Capacitance matching of the input transistor

A capacitive sensor delivers a charge to the gate of an input transistor. A wider transistor has less voltage noise, but it also adds gate capacitance, so that a given voltage noise amounts to more charge noise. The width that minimises the charge noise depends on the type of noise and, for white noise, on what is held fixed while the width changes:

• white noise, fixed current density: Cg = C
• white noise, fixed total drain current: Cg = C/3
• flicker noise: Cg = C

Here Cg is the gate capacitance and C is all other capacitance at the gate node.

1. Premises and conventions

Spectral densities S are one-sided, so a white density S passed through a noise bandwidth B gives the mean square S·B. Voltages and currents of the transistor are taken as positive magnitudes.

(a) The input stage is a charge amplifier with very large loop gain, treated as infinite. Its source, body and drain are at small-signal ground.
(b) The transistor is in strong inversion and saturation. It obeys the gradual-channel square law with constant mobility μ, constant threshold voltage and fixed channel length L. The overdrive Vov is the gate-source voltage minus the threshold voltage.
(c) Cg is the intrinsic gate capacitance. Overlap capacitance is left out of the model.
(d) The drain current noise of this transistor is the only noise source.
(e) C does not depend on the transistor width W.

2. From voltage noise to charge noise

Let Cs be the sensor capacitance, Cp all fixed capacitance from the gate node to small-signal ground, and Cf the feedback capacitance to the output. Define

C = Cs + Cp + Cf.

Let v be the gate voltage, vo the output voltage and q the signal charge put on the node. A drain noise current i is represented by the gate voltage e = i/gm, where gm is the transconductance. The total small-signal drain current is then gm(v + e). Infinite loop gain drives this current to zero, so v = −e.

Charge conservation at the gate node reads

q = (Cs + Cp + Cg)v + Cf(v − vo).

Inserting v = −e and solving for the output gives

vo = −[q + (C + Cg)e]/Cf.

The noise voltage e therefore acts like a signal charge (C + Cg)e, and the charge noise density is

Sq = (C + Cg)² Se.   (1)

The feedback capacitor counts as part of C.

3. Transistor relations in terms of Cg

Let y run from source (y = 0) to drain (y = L), and let u(y) be the overdrive minus the local channel potential. Then u(0) = Vov, and saturation sets u(L) = 0. With oxide capacitance per area Cox, the mobile charge per area is Cox·u, and the current is

I = −μ W Cox u du/dy.

Integrating along the channel gives

I = (1/2) μ Cox W Vov²/L.   (2)

The total mobile charge follows by replacing dy with −μ W Cox u du/I:

Q = ∫ W Cox u dy = (μ W² Cox²/I) ∫₀^Vov u² du = (2/3) W L Cox Vov.

With constant threshold voltage the depletion charge does not change, so the gate charge changes by as much as the mobile charge. Hence

Cg = dQ/dVov = (2/3) W L Cox.   (3)

At fixed L and Cox, choosing Cg is the same as choosing W.

Differentiating (2) with respect to Vov and using (3) gives

gm = μ Cox W Vov/L = 3μ Vov Cg/(2L²).   (4)

Eliminating Vov between (2) and (4) gives the same transconductance in terms of the current:

gm = √(2μ Cox W I/L) = √(3μ I Cg)/L.   (5)

For local thermal noise at temperature T and constant mobility, the Klaassen–Prins result for the drain current noise is Si = 4kTμQ/L². Since μQ/L² = (2/3)gm, the gate-referred white noise is

Se = Si/gm² = 8kT/(3gm).   (6)

4. One minimisation for white or flicker noise alone

Each case with a single type of noise below has the form Sq = A(C + Cg)²/Cg^p, where A does not depend on Cg and 0 < p < 2. Differentiation gives

dSq/dCg = A(C + Cg)[(2 − p)Cg − pC]/Cg^(p+1).

All factors outside the square bracket are positive. The bracket is negative below its zero and positive above it, so the zero is the global minimum:

Cg = pC/(2 − p).   (7)

The exponent p states how strongly the voltage noise density falls as the gate is widened.

5. White noise at fixed current density

By (2), fixing I/W at fixed L fixes Vov. Then (4) makes gm proportional to Cg, and (1) with (6) gives

Sq = [16kTL²/(9μVov)] (C + Cg)²/Cg.

Here p = 1, so (7) gives

Cg = C.

The current is not fixed in this case. From (2) and (3),

I = 3μ Cg Vov²/(4L²),   (8)

so the current grows in proportion to Cg.

6. White noise at fixed total current

Now I is fixed, and widening the transistor lowers its overdrive. By (5), gm grows as √Cg, and

Sq = [8kTL/(3√(3μI))] (C + Cg)²/√Cg.   (9)

Here p = 1/2, so (7) gives

Cg = C/3.

At this point C + Cg = 4C/3 and gm = √(μIC)/L. The minimum charge noise density is

Sq,min = (8/3)(16/9) kT L √(C³/(μI)).   (10)

At every Cg, (9) falls as 1/√I. Under an upper limit on the current, the best design within the square-law range therefore uses the full permitted current, provided that the overdrive condition below is met.

Choosing Cg = C at the same current would multiply the minimum noise density by

[(2C)²/√C] / [(4C/3)²/√(C/3)] = 3√3/4 = 1.30.

7. Check that the transistor is still in strong inversion

Solving (8) for the overdrive gives

Vov = 2√(L²I/(3μCg)).

At Cg = C/3 this becomes Vov = 2√(L²I/(μC)). Let Vm be the smallest overdrive for which the square law is accepted. The condition Vov ≥ Vm means

Cg ≤ Cm = 4L²I/(3μVm²).   (11)

If Cm ≥ C/3, the optimum of section 6 is available. If Cm < C/3, then (9) is still falling all the way up to Cm, and the best choice within the square-law range is Cg = Cm.

8. Flicker noise

For flicker noise, replace premise (d) by a gate-referred density inversely proportional to gate area and frequency f:

Se = K/(Cox W L f) = (2/3) K/(Cg f).

The coefficient K is taken as independent of bias and width. Equation (1) then gives

Sq = (2/3) (K/f) (C + Cg)²/Cg.

Again p = 1, so Cg = C. Neither I nor Vov appears in this expression, so the result is the same for fixed current and for fixed current density, within the strong-inversion range.

If independent white and flicker noise are both present at fixed current, their densities add. With x = Cg/C, the sum is proportional to

(1 + x)²(a/√x + b/x),

where the positive weights a and b do not depend on x. Setting the derivative to zero gives

a√x(3x − 1)/2 + b(x − 1) = 0.

The left side is negative for x ≤ 1/3 and positive for x ≥ 1. Between these values both terms increase with x. There is thus one root, and the joint optimum lies between C/3 and C.

9. Illustration: battery-powered pressure sensor

A model capacitive pressure sensor has a bias limit of 10 µA for its input transistor and works at 300 K. The gate node carries:

• sensor capacitance at rest: 0.3 pF
• reference capacitor, equal to the sensor at rest: 0.3 pF
• wiring: 0.2 pF
• feedback capacitor: 0.2 pF

Their sum is C = 1 pF. The channel length is set to 6 µm. The assumed transistor parameters are a mobility of 100 cm²/(V s), an oxide capacitance of 5 fF/µm² and a smallest accepted overdrive Vm of 0.2 V. Flicker noise is left out of this model.

The total current is limited, so section 6 applies:

Cg = C/3 = 0.333 pF.

Equation (3) gives the width W = 3Cg/(2LCox) = 16.7 µm. Equation (5) gives gm = 52.7 µS, and the overdrive is 2I/gm = 0.379 V. This exceeds Vm. The capacitance bound (11) is Cm = 1.20 pF, which is larger than C, so the matched width and the comparison width Cg = C both lie in the accepted range.

An output filter sets a noise bandwidth of 10 kHz. The rms charge noise is √(Sq·B), given here in elementary charges for three designs:

Design A: Cg = C/3 at the current limit
  current 10 µA, overdrive 0.379 V, noise 12.0

Design B: Cg = C at the current limit
  current 10 µA, overdrive 0.219 V, noise 13.7

Design C: Cg = C at the overdrive of design A
  current 30 µA, overdrive 0.379 V, noise 10.4

Design C has the lowest noise of the three, but by (8) it needs three times the permitted current. Of the two designs within the limit, A has the lower noise.

Gate capacitance Cg is varied in the plot of the rms charge noise, once at a fixed total current of 10 µA and once at a fixed current density, set by an overdrive of 0.379 V; C = 1 pF, the noise bandwidth of 10 kHz and the other model parameters are held fixed. The minimum lies at C/3 for fixed current and at C for fixed current density. The curves cross at design A, and to the right of this point the fixed-density curve requires more than the permitted current.

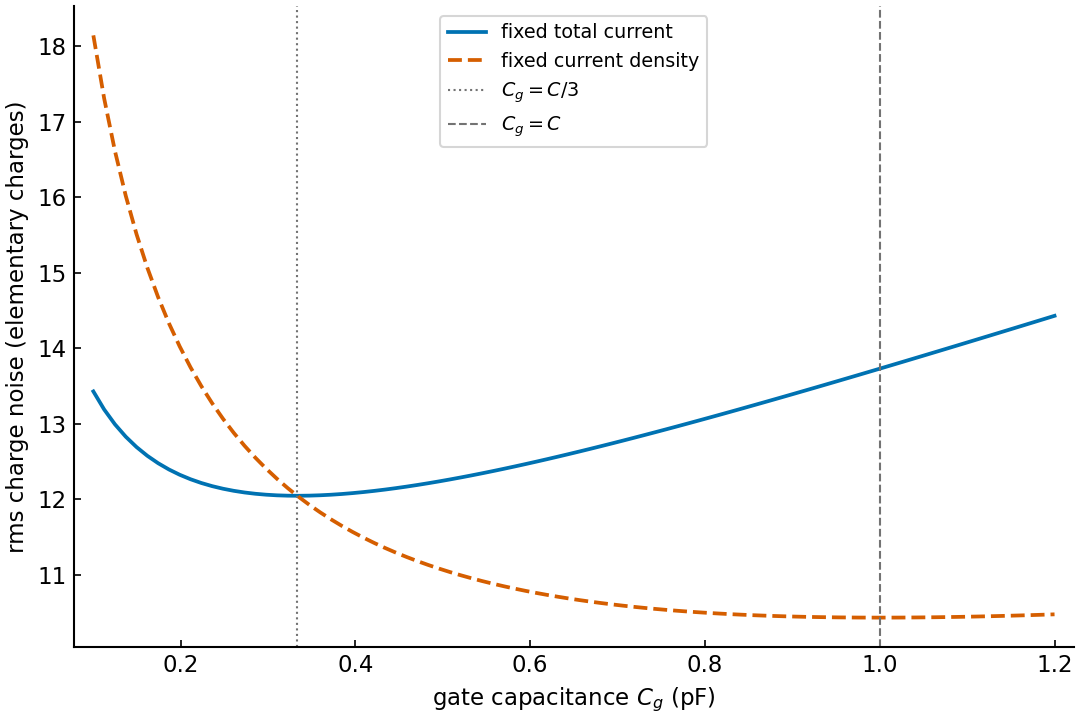

To convert charge into capacitance, the sensor is driven by a voltage step of 1 V and the reference capacitor by the opposite step. The rest charges cancel, and a small sensor change ΔC leaves the signal charge q = Vd·ΔC, where Vd is the step height. The change whose signal equals the rms noise of design A is

ΔC = √(Sq·B)/Vd = 0.00193 fF.

This is the white-noise capacitance resolution of the model sensor at its bias limit.